# Orbital mixing in unrestricted Hartree–Fock

Unrestricted Hartree–Fock gives the two electrons of H₂ separate orbitals, $\sqrt{1-x}\,g\pm\sqrt{x}\,u$, with plus for spin up and minus for spin down; $g$ is bonding, $u$ antibonding. The method varies $x$ to minimize the energy. Here each determinant is resolved into full CI states, all in the minimal STO-3G basis.

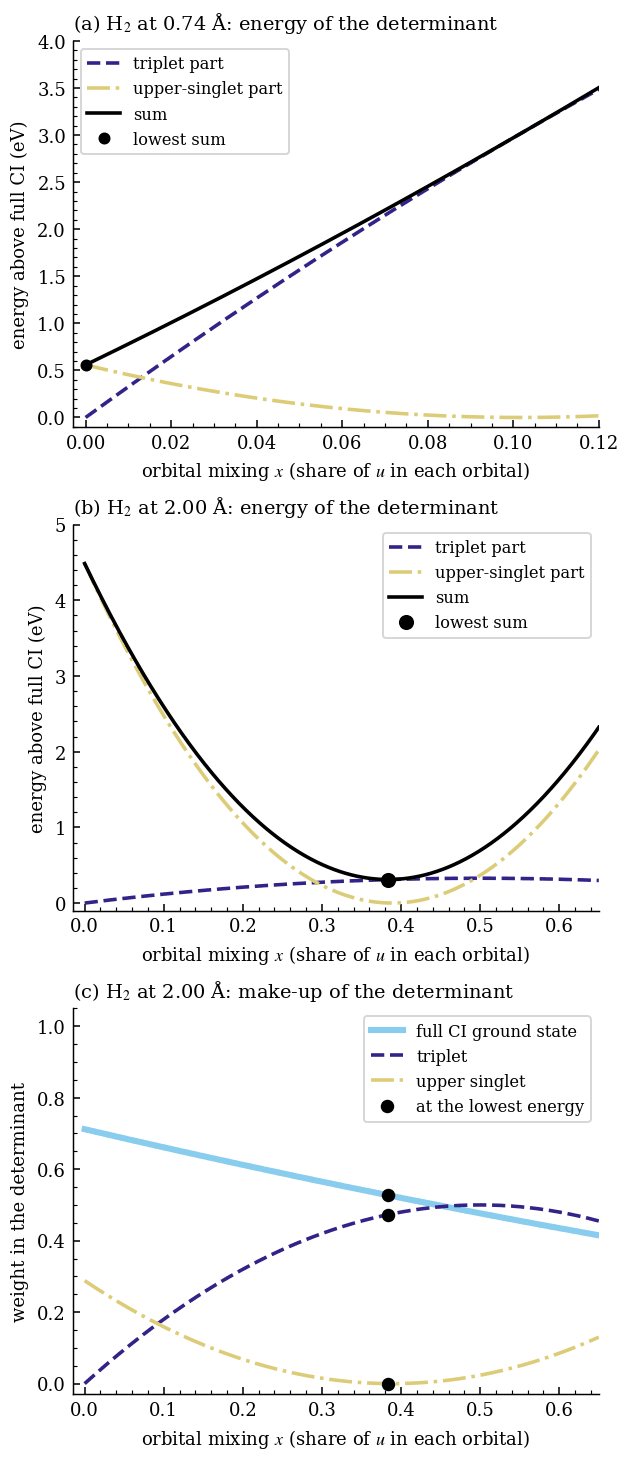

**1. Why does the search stay at $x=0$ in (a)?**

Compare the first 0.02 of mixing. The yellow curve falls by about 0.2 eV, while the dashed one climbs about three times as much. Mixing costs more than it saves.

**2. How far above the ground state is the triplet at 2.00 Å?**

At the energy minimum, the upper singlet has practically vanished. Divide the dot's height in (b) by the triplet weight marked in (c): the gap is about 0.66 eV.

**3. What would change at 2.00 Å if the search maximized ground-state weight instead?**

Follow the light blue curve: over the range drawn, it would choose the opposite end from $x=0.65$. Energy minimization accepts less ground state because contaminants have different prices. At $x=0$, (b) and (c) give $4.5/0.29\approx15.5$ eV per unit weight of upper singlet. Mixing exchanges that for the far cheaper triplet, sacrificing a pure spin state.